# How many ballistic particles do I need for the bottom of a DRAM hole, and does survival weighting really help?

**Question.** I trace precursor molecules through a DRAM hole of aspect ratio 60 during an atomic layer deposition half-cycle. Each molecule flies straight between wall hits. At a hit it reacts with probability $s$ or is re-emitted. The fraction of entering molecules that react at the bottom is $P=$ 0.0001, and I want it with a relative standard error of 0.05. A pilot run of 10000 molecules gave me no bottom reaction at all.

I have been told to let no molecule react, and to score $s(1-s)^k$ at each bottom hit instead, where $k$ is the number of earlier hits. Is that unbiased? Can it make the noise worse? And does $k$ count all hits, or just those at the bottom?

---

**Answer.** It is unbiased, its variance per particle is never larger, and $k$ counts all earlier hits, on side wall and bottom alike. The seven problems below prove this and then work out your hole.

**Premises.** Particles are independent. The surface state is frozen during the tracing, so $s$ is a constant with $0<s<1$. Whether a molecule reacts at a hit is decided independently of the path it would follow if re-emitted. A path without reactions leaves the hole after finitely many hits with probability one. "Analogue" tracing means that a molecule ends its path when it reacts or leaves. I write $q=1-s$, and $e$ for the relative standard error, the standard deviation of the estimate divided by $P$.

## Problem 1: The price of analogue tracing

*Find the number $M$ of analogue particles that gives relative standard error $e$. How surprising is the empty pilot run?*

**Solution.** Let $Y=1$ if a particle reacts on the patch of interest, here the bottom, and $Y=0$ otherwise. Then $\langle Y\rangle=P$. Since $Y^2=Y$,

$$\operatorname{Var}Y=\langle Y^2\rangle-\langle Y\rangle^2=P-P^2=P(1-P).$$

The estimate is the mean of $M$ independent copies of $Y$, so its variance is $P(1-P)/M$. Dividing the standard deviation by $P$ gives

$$e=\sqrt{\frac{1-P}{PM}}\qquad\Longrightarrow\qquad M=\frac{1-P}{P\,e^2},$$

rounded up to a whole number. For your $P$ and $e$ this is $M=$ 4.00 × 10⁶ particles.

In the pilot run the same formula gives a relative standard error of 1.00. The probability of no bottom reaction in $M$ particles is $(1-P)^M$, which is 0.368 for the pilot. The empty run is therefore compatible with your $P$.

## Problem 2: Why the survival weight is unbiased

*Let every particle continue until it leaves the hole. At each patch hit add $s(1-s)^k$ to its score $X$, where $k$ counts all its earlier hits. Show that $\langle X\rangle=P$.*

**Solution.** Split the analogue game into two independent draws. First draw a complete path $\omega$, as if nothing reacted. Then toss a coin at each hit, with probability $s$ for "react". The analogue molecule follows $\omega$ up to the first "react" and stops there. By the premises this reproduces the statistics of the analogue game.

Number the hits on $\omega$ by $k=0,1,\dots,K-1$, so that hit $k$ has $k$ earlier hits. Let $b_k=1$ if hit $k$ lies on the patch and $b_k=0$ otherwise. For a given path, reaction at hit $k$ requires $k$ survivals followed by one reaction, which has probability $s(1-s)^k$. These events exclude one another, so

$$\langle Y\,|\,\omega\rangle=\sum_{k=0}^{K-1}b_k\,s(1-s)^k=X.$$

The score is the conditional probability of a patch reaction, given the path. Averaging over paths yields $\langle X\rangle=\langle Y\rangle=P$.

If the reaction probability depends on the place, with value $s_k$ at hit $k$, the same argument replaces the score by $s_k\prod_{j<k}(1-s_j)$.

## Problem 3: Why the variance cannot grow

*Show that $\operatorname{Var}X\le P(1-P)$, and find the difference.*

**Solution.** Let the first patch hit on a path have $m$ earlier hits. Even if all hits from there on lie on the patch, the geometric sum gives

$$0\le X\le\sum_{k=m}^{K-1}s(1-s)^k=(1-s)^m-(1-s)^K<1.$$

A path without a patch hit has $X=0$. Thus $X^2\le X$ on every path, and $\langle X^2\rangle\le\langle X\rangle=P$. Subtracting $P^2$ proves the bound. The difference is

$$\operatorname{Var}Y-\operatorname{Var}X=P-\langle X^2\rangle=\langle X(1-X)\rangle\ge0.$$

It is strictly positive when $P>0$, because then some paths have $0<X<1$.

The particle number for survival weighting follows as in Problem 1:

$$M_X=\frac{\operatorname{Var}X}{P^2e^2}\le\frac{1-P}{P\,e^2}.$$

The bound guarantees no loss per particle. The size of the gain depends on the distribution of $X$, which needs a model of the hole.

## Problem 4: A hole that can be solved on paper

*Replace the flights by hops of an assumed length of 1 hole diameter. Sites $n=1,\dots,A$ lie at depth $n$ hops, site $A$ is the bottom, and $n=0$ is the open mouth. A molecule is assumed to hit site 1 first. From a side-wall site it hops up or down with equal probability, and from the bottom it hops to $A-1$. Find $P$ as a function of $s$ for $A>1$.*

**Solution.** Let $u_n$ be the mean score still to come for a molecule that is just hitting site $n$ with weight 1. A survived hit multiplies all later scores by $q$, so

$$u_n=\frac q2\,(u_{n-1}+u_{n+1})\quad(1\le n<A),\qquad u_0=0,\qquad u_A=s+q\,u_{A-1}.$$

Define $\lambda>0$ by $\cosh\lambda=1/q$. The identity $\frac12[\sinh\lambda(n-1)+\sinh\lambda(n+1)]=\cosh\lambda\,\sinh\lambda n$ shows that $u_n=C\sinh\lambda n$ satisfies the first two conditions. The bottom condition becomes

$$s=C\left[\sinh\lambda A-\frac{\sinh\lambda(A-1)}{\cosh\lambda}\right]=C\,\tanh\lambda\,\cosh\lambda A.$$

With $s=(\cosh\lambda-1)/\cosh\lambda$ we get $s/\tanh\lambda=\tanh(\lambda/2)$, and hence

$$u_n=\tanh\frac\lambda2\,\frac{\sinh\lambda n}{\cosh\lambda A},\qquad P=u_1=\frac{\cosh\lambda-1}{\cosh\lambda A}.$$

Now read this backwards, with $P$ given. The logarithmic slope is

$$\frac{d\ln P}{d\lambda}=\coth\frac\lambda2-A\tanh\lambda A.$$

It falls steadily from $+\infty$ to $1-A<0$, so $P$ has a single maximum. Moreover $P\to0$ at both ends, $s\to0$ and $s\to1$. Every $P$ below the maximum therefore belongs to two values of $s$. At small $s$ molecules reach the bottom but seldom react there. At large $s$ the side wall consumes them on the way.

For $A=$ 60 the maximum is 1.48 × 10⁻⁴, which lies above your $P$. The two solutions are $s=$ 1.66 × 10⁻⁴ and $s=$ 0.00176. They are properties of this hop model. Your bottom uptake alone does not tell which one applies.

Reaction probability $s$ is varied on a logarithmic axis, with $A=$ 60 held fixed, and the curve shows $P$ in the hop model. It rises to a single maximum and falls again, crossing the given $P=$ 0.0001 once on each side, at the two marked values of $s$.

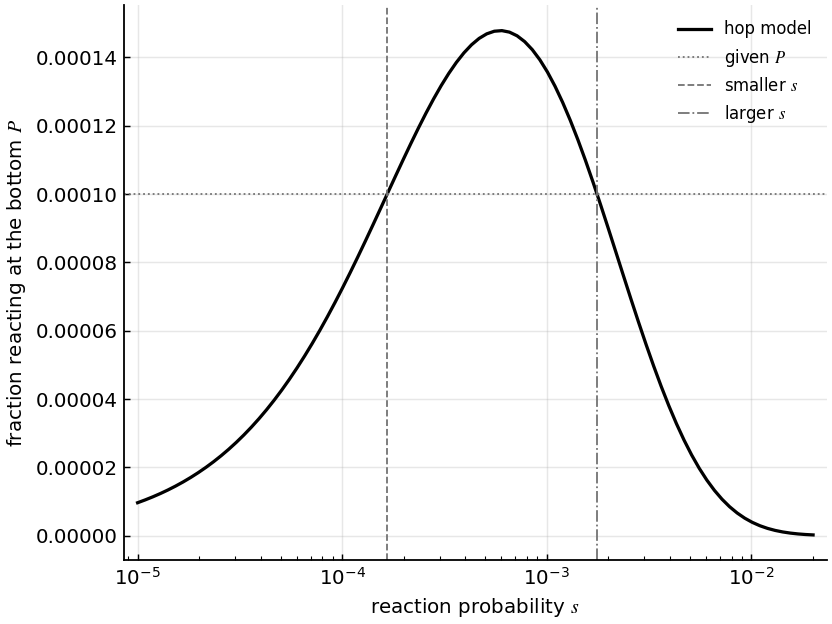

## Problem 5: What if $k$ counts bottom hits alone?

*Find the mean score in the hop model if side-wall hits are left out of $k$.*

**Solution.** Leaving out hits raises the weights, so the mean score cannot be less than $P$. To find its value, use the fair walk without reactions. Starting at site $n$, it reaches $A$ before $0$ with probability $n/A$, since this function is linear in $n$ and has the boundary values 0 and 1.

A molecule thus reaches the bottom from site 1 with probability $1/A$. After each bottom hit it starts again from $A-1$ and returns with probability $1-1/A$. The mean of the wrong score is

$$P'=\frac1A\sum_{j=0}^{\infty}\left(1-\frac1A\right)^j s\,q^j=\frac{s}{A-q(A-1)}=\frac{s}{1+s(A-1)}.$$

For the two solutions of Problem 4 this gives 1.64 × 10⁻⁴ and 0.00159 instead of 0.0001. The error is a bias, so more particles do not remove it.

## Problem 6: The variance in the hop model

*Find $\langle X^2\rangle$ for the correct survival-weight score.*

**Solution.** Let $X_n$ be the score still to come from site $n$ with weight 1, and let $v_n=\langle X_n^2\rangle$. On the side wall, $X_n$ equals $q$ times the score from the next site. Squaring gives

$$v_n=\frac{q^2}{2}(v_{n-1}+v_{n+1})\quad(1\le n<A),\qquad v_0=0.$$

At the bottom $X_A=s+qX_{A-1}$, where $X_{A-1}$ belongs to the path after the hit. Hence

$$v_A=s^2+2sq\,u_{A-1}+q^2v_{A-1}=s(2u_A-s)+q^2v_{A-1},$$

where the last step used $q\,u_{A-1}=u_A-s$.

This is the system of Problem 4 with $q$ replaced by $q^2$ and the source $s$ replaced by $s(2u_A-s)$. Define $\mu>0$ by $\cosh\mu=1/q^2$. Then $v_n=D\sinh\mu n$ with $D\tanh\mu\cosh\mu A=s(2u_A-s)$, and

$$\langle X^2\rangle=v_1=s(2u_A-s)\,\frac{\cosh\mu}{\cosh\mu A},\qquad u_A=\tanh\frac\lambda2\,\tanh\lambda A.$$

The variance is $\operatorname{Var}X=v_1-P^2$.

## Problem 7: Your DRAM hole

*Compare both methods at aspect ratio 60, $P=$ 0.0001 and $e=$ 0.05. Count particles, and also wall hits as a measure of computing work.*

**Solution.** The particle numbers follow from Problems 1, 3 and 6. For the work we need the mean number of hits per particle, where hits on the bottom are included.

*Survival weighting.* The path runs until the molecule leaves. The mean number of hits $h_n$ from site $n$, with the current hit included, obeys

$$h_n=1+\frac{h_{n-1}+h_{n+1}}{2},\qquad h_0=0,\qquad h_A=1+h_{A-1}.$$

The solution is $h_n=nA+n(A-n)$, as insertion shows. A molecule entering at site 1 makes $h_1=A+(A-1)$ hits on average, here 119.

*Analogue tracing.* The path continues after a hit with probability $q$, so

$$g_n=1+\frac q2(g_{n-1}+g_{n+1}),\qquad g_0=0,\qquad g_A=1+q\,g_{A-1}.$$

The constant $1/s$ solves the equations for $n\ge1$. Subtracting a multiple of $\cosh\lambda(A-n)$, which solves them without the source 1, fixes the value at the mouth:

$$g_1=\frac1s\left[1-\frac{\cosh\lambda(A-1)}{\cosh\lambda A}\right].$$

Multiplying hits per particle by particles gives the work:

| Hop-model result | Smaller $s$ | Larger $s$ |
|---|---|---|
| Reaction probability $s$ | 1.66 × 10⁻⁴ | 0.00176 |
| Analogue variance $P(1-P)$ | 1.00 × 10⁻⁴ | 1.00 × 10⁻⁴ |
| Survival-weight variance | 9.62 × 10⁻⁷ | 1.31 × 10⁻⁶ |
| Analogue particles | 4.00 × 10⁶ | 4.00 × 10⁶ |
| Survival-weight particles | 3.85 × 10⁴ | 5.22 × 10⁴ |
| Analogue hits per particle | 86.6 | 32.7 |
| Survival-weight hits per particle | 119 | 119 |
| Analogue hits in total | 3.46 × 10⁸ | 1.31 × 10⁸ |
| Survival-weight hits in total | 4.58 × 10⁶ | 6.22 × 10⁶ |

Survival weighting cuts the particle number by a factor of 104 at the smaller $s$ and 76.5 at the larger. On average a weighted particle makes more hits than an analogue one, because it does not stop at a reaction. Measured in total hits, the saving is a factor of 75.6 or 21.0.

**For your run:** analogue tracing needs 4.00 × 10⁶ particles, whichever $s$ produces your $P$. Follow each molecule until it leaves, multiply its weight by $1-s$ after every hit on any surface, and add $s$ times the weight before that multiplication at each bottom hit. Under the stated premises this keeps the mean at $P$ and cannot raise the variance per particle. The saving factors belong to the hop model. For your own flight geometry, put the sample variance of the scores $X$ and their mean into $M_X=\operatorname{Var}X/(P^2e^2)$ to estimate the particle number.